BURN-IN DURATION FOR WEIBULL INFANT MORTALITY
Margin comments, with early bond-wire failures in power modules as the setting

The line under comment:
"For Weibull shape b < 1 and scale H, a small mission failure probability F over a time M requires an equivalent burn-in time of about t_F = (b·M/(F·H^b))^(1/(1−b)), when this time greatly exceeds M."

[1] "Weibull shape b and scale H": what is assumed

Let T be the operating time at which a module loses its first bond wire, counted at use conditions from the end of assembly. Four premises are used throughout.

(a) All modules come from one population with survival function S(t) = P(T > t) = exp(−(t/H)^b), where 0 < b < 1 and H > 0.
(b) Burn-in for a stress time s ages a module as much as a time t = A·s at use conditions, with one constant acceleration factor A. This t is the equivalent burn-in time.
(c) Every module that fails during burn-in is detected and removed. None is repaired and returned.
(d) The mission has length M > 0, runs at use conditions and begins where burn-in ends, at age t.

The target F satisfies 0 < F < 1. It is a probability, hence a pure number. The symbols t, M and H are times.

[2] "Scale H": of the module or of the wire?

H belongs to the module. Suppose a module has n wires with independent lifetimes, each Weibull with shape b and scale H_w, and counts as failed at its first lost wire. It survives to t if all n wires do, so

S(t) = [exp(−(t/H_w)^b)]^n = exp(−n·(t/H_w)^b).

This is premise (a) with H^b = H_w^b/n, that is, H = H_w·n^(−1/b). The shape is unchanged. Inserting a wire's scale in place of the module's would therefore leave out a factor n inside the bracket of t_F.

[3] "Mission failure probability": conditional on what?

It is conditional on surviving burn-in, because by premise (c) the survivors are the modules that enter the mission. Call this probability P(t):

P(t) = P(T ≤ t+M | T > t) = [S(t) − S(t+M)]/S(t) = 1 − S(t+M)/S(t).

Inserting the Weibull form gives

P(t) = 1 − exp(−D(t)), with D(t) = [(t+M)^b − t^b]/H^b.

The fraction of all assembled modules that fail in the mission is a different quantity, S(t)·P(t). The target F applies to P(t).

[4] Where the hazard enters

The hazard is h(u) = −d ln S(u)/du. Since ln S(u) = −(u/H)^b,

h(u) = b·u^(b−1)/H^b.

Integrating h from t to t+M returns the exponent of comment [3]:

D(t) = ∫ h(u) du, taken from u = t to u = t+M.

Two properties of h carry the rest of the argument. For u > 0,

h′(u) = −b(1−b)·u^(b−2)/H^b < 0,
h″(u) = b(1−b)(2−b)·u^(b−3)/H^b > 0.

Hence h is strictly decreasing and strictly convex. Both signs use 0 < b < 1.

[5] Is there a burn-in time that meets the target, and is it unique?

The requirement P(t) = F is equivalent to D(t) = Λ, where Λ = −ln(1−F).

The derivative D′(t) = h(t+M) − h(t) is negative because h decreases. So D falls strictly with t. It starts at D(0) = (M/H)^b. It tends to zero, because 0 < D(t) < M·h(t) and h(t) → 0 as t → ∞.

Two cases follow.

If Λ ≥ (M/H)^b, the target is met at t = 0 and the least burn-in time is zero.
If Λ < (M/H)^b, exactly one t* > 0 satisfies D(t*) = Λ, and every t ≥ t* meets the target.

The second case is assumed wherever t* appears below.

At b = 1 the exponent is D(t) = M/H for every t, so burn-in changes nothing. This is why the result needs b < 1.

[6] "About": the step that produces the formula

When t is much larger than M, the hazard hardly changes across the mission, and the integral in [4] is close to the mission length times the hazard at its start:

D(t) ≈ M·h(t) = b·M·t^(b−1)/H^b.

To justify this, note that h decreases, so the integral lies between M·h(t+M) and M·h(t). The ratio of these bounds is

h(t+M)/h(t) = (1 + M/t)^(−(1−b)),

which tends to 1 as M/t → 0.

Now set the approximate exponent equal to Λ and solve:

b·M·t^(b−1)/H^b = Λ
t^(1−b) = b·M/(Λ·H^b)
t = (b·M/(Λ·H^b))^(1/(1−b)).

Call this time t_Λ. By construction M·h(t_Λ) = Λ. The last step takes a root of order 1−b, which is positive, so the solution is unique.

For small F, expansion of the logarithm gives Λ = F + F²/2 + …, and replacing Λ by F turns t_Λ into t_F. Likewise M·h(t_F) = F.

The units agree: M/H^b has the unit of time to the power 1−b, and the outer exponent turns it into a time.

Two approximations have been made, one for the integral and one for the logarithm. Comments [7] to [9] bound them separately.

[7] How far is t_Λ from the required time?

By less than half a mission. The upper bound comes from the decrease of h:

M·h(t_Λ) = Λ = D(t*) < M·h(t*), so h(t_Λ) < h(t*), so t* < t_Λ.

The lower bound comes from convexity. Let c = t* + M/2 be the midpoint of the mission. For 0 < v < M/2, strict convexity gives h(c−v) + h(c+v) > 2h(c). Integrating over v from 0 to M/2 gives D(t*) > M·h(c). Therefore

h(t_Λ) = D(t*)/M > h(t* + M/2), so t_Λ < t* + M/2.

Together,

t_Λ − M/2 < t* < t_Λ.

The relative excess (t_Λ − t*)/t_Λ is thus below M/(2t_Λ). This is the precise content of "when this time greatly exceeds M".

[8] Can the half mission be improved?

Not as a bound for long burn-in, as the next terms show. Expand h about the midpoint c = t + M/2. Odd powers of v integrate to zero over −M/2 < v < M/2, and ∫ (v²/2) dv = M³/24. With h″(c)/h(c) = (1−b)(2−b)/c²,

D(t) = M·h(c)·[1 + (1−b)(2−b)M²/(24c²) + O(M⁴/c⁴)].

Set this equal to Λ = M·h(t_Λ) and use h(c)/h(t_Λ) = (c/t_Λ)^(−(1−b)):

c/t_Λ = [1 + (1−b)(2−b)M²/(24c²) + O(M⁴/c⁴)]^(1/(1−b))
= 1 + (2−b)M²/(24c²) + O(M⁴/c⁴).

So c/t_Λ = 1 + O(M²/t_Λ²), and c may be replaced by t_Λ in the correction without changing the order of the remainder. Since t* = c − M/2,

t* = t_Λ − M/2 + (2−b)M²/(24t_Λ) + O(M⁴/t_Λ³).

The difference t_Λ − t* tends to M/2 as M/t_Λ → 0 at fixed b, so no smaller constant multiple of M can serve as the bound.

The case b = 1/2 can be solved in closed form and confirms the coefficients. There D(t*) = M·h(t_Λ) reads

√(t*+M) − √t* = M/(2√t_Λ).

The product of this difference with the sum √(t*+M) + √t* is M, so the sum equals 2√t_Λ. Subtracting the difference from the sum and halving gives

√t* = √t_Λ − M/(4√t_Λ).

Squaring gives t* = t_Λ − M/2 + M²/(16t_Λ). The general coefficient (2−b)/24 is indeed 1/16 at b = 1/2.

[9] "Small F": what does replacing Λ by F cost?

Write Λ = ∫ dx/(1−x) from x = 0 to x = F. The integrand lies between 1 and 1/(1−F), so

F < Λ < F/(1−F).

From the definitions, t_Λ/t_F = (F/Λ)^(1/(1−b)). The bounds on Λ give 1−F < F/Λ < 1. Bernoulli's inequality, (1−F)^a > 1 − a·F for a > 1 and 0 < F < 1, applies with a = 1/(1−b):

1 − F/(1−b) < t_Λ/t_F < 1.

So the smallness that matters is that of F/(1−b), not of F by itself. Combining this with t* > t_Λ − M/2 from [7],

0 < (t_F − t*)/t_F < M/(2t_F) + F/(1−b).

At fixed b, M and H, letting F → 0 sends t_F to infinity, and both terms on the right vanish. Hence t*/t_F → 1, which proves the stated scaling.

[10] Does the formula err on the safe side?

Yes, under premises (a) to (d). Burn in for t_F and compute the failure probability obtained:

P(t_F) = 1 − exp(−D(t_F)) < D(t_F) < M·h(t_F) = F.

The first inequality is 1 − e^(−x) < x for x > 0, and the second is the decrease of h. Neither requires t_F to exceed M. By [9], long burn-in together with small F/(1−b) makes t_F close to the least sufficient time; neither is needed for t_F to be sufficient.

A lower bound follows from the midpoint inequality of [7], applied at t_F, and from 1 − e^(−x) > x − x²/2 for x > 0:

P(t_F) > F·(1 + M/(2t_F))^(−(1−b)) − F²/2.

[11] How to check "greatly exceeds M" before computing t_F

Divide the formula by M:

t_F/M = [b·(M/H)^b/F]^(1/(1−b)).

For any chosen ratio r > 0, the condition t_F ≥ r·M is therefore the same as

F ≤ b·(M/H)^b·r^(−(1−b)).

A burn-in of t_F = r·M with r > 1 thus corresponds to a target below b·(M/H)^b by the factor r^(1−b). Without burn-in, the mission exponent is (M/H)^b, so the comparison is between the target and b times that exponent.

[12] What the exponent 1/(1−b) does

Taking logarithms of t_F and differentiating gives

∂ln t_F/∂ln F = −1/(1−b),
∂ln t_F/∂ln M = 1/(1−b),
∂ln t_F/∂ln H = −b/(1−b).

Since 1/(1−b) > 1, dividing the target F by k > 1 multiplies the burn-in time by k^(1/(1−b)), which is more than k. The exponent grows without bound as b → 1 from below. The same factor multiplies a small relative error in F or M when it passes into t_F.

[13] How many modules does burn-in consume?

The fraction removed is 1 − S(t_F) = 1 − exp(−(t_F/H)^b). Pulling H out of the bracket in t_F gives

t_F = H·(b·M/(F·H))^(1/(1−b)),

and therefore

1 − S(t_F) = 1 − exp(−(b·M/(F·H))^(b/(1−b))).

The equivalent time stays below H exactly when F > b·M/H. At t_F = H the fraction removed is 1 − 1/e. A target that keeps the loss below this value and still has t_F ≥ r·M must satisfy

b·M/H < F ≤ b·(M/H)^b·r^(−(1−b)).

This interval is non-empty exactly when r·M < H.

[14] From equivalent time to time on the stress bench

By premise (b), the stress time is s = t_F/A. Under stress the survival function is exp(−(A·s/H)^b), a Weibull function of s with the same shape b and with scale H/A. The mission keeps its full length M, because it runs at use conditions. Dividing M by A as well would mix the two clocks.

[15] Numerical illustration: bond wires in a model power module

All times are in hours. The model module has an assumed shape b = 0.3 and an assumed scale H = 10⁹ h for loss of its first bond wire. Burn-in is by power cycling with an assumed acceleration factor A = 200. The mission is M = 1000 h, and the target is F = 0.0005. The results belong to this model.

Without burn-in, the mission failure probability is 1 − exp(−(M/H)^b) = 0.0157, which exceeds the target.

The check of [11] gives b·(M/H)^b = 0.00475, which is above F. The formula then gives

t_F = (b·M/(F·H^b))^(1/(1−b)) = 24967 h,

or 25.0 missions. The stress time is s = t_F/A = 125 h.

The estimate M·h(t) lies far above the exact mission failure probability P(t) while t is much shorter than the mission, and the two curves nearly coincide once t greatly exceeds M. Both are plotted against the equivalent burn-in time t, with b = 0.3, H = 10⁹ h and M = 1000 h held fixed. The estimate meets the target F = 0.0005 at t_F, where the exact curve is already slightly below it.

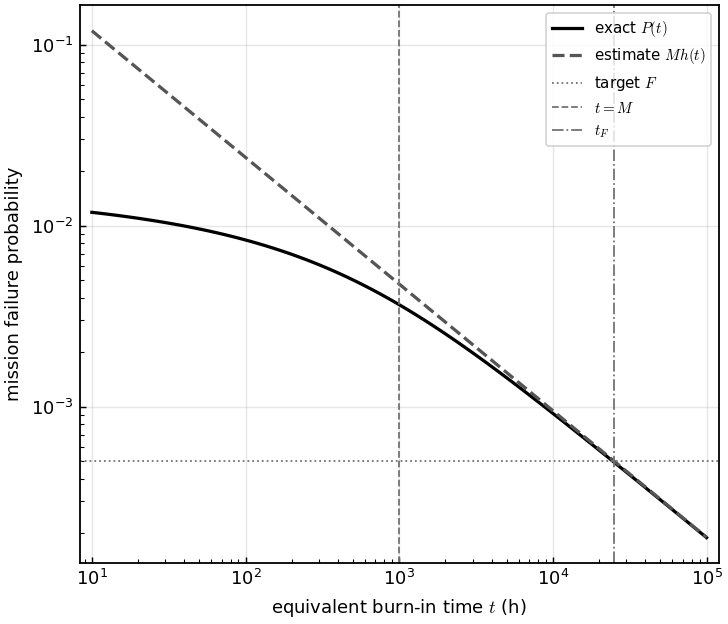

Numerical solution of D(t) = Λ gives the least sufficient time t* = 24460 h. The intermediate value is t_Λ = 24958 h, and t_Λ − t* = 497 h lies below M/2 = 500 h, as [7] requires. The relative excess of t_F over t*, measured against t_F, is 2.03 percent; the bound of [9] is 2.07 percent.

After burn-in for t_F, the mission failure probability is 4.930 × 10⁻⁴, below the target. Burn-in removes 4.08 percent of the modules. Halving the target would multiply the burn-in time t_F by 2.69.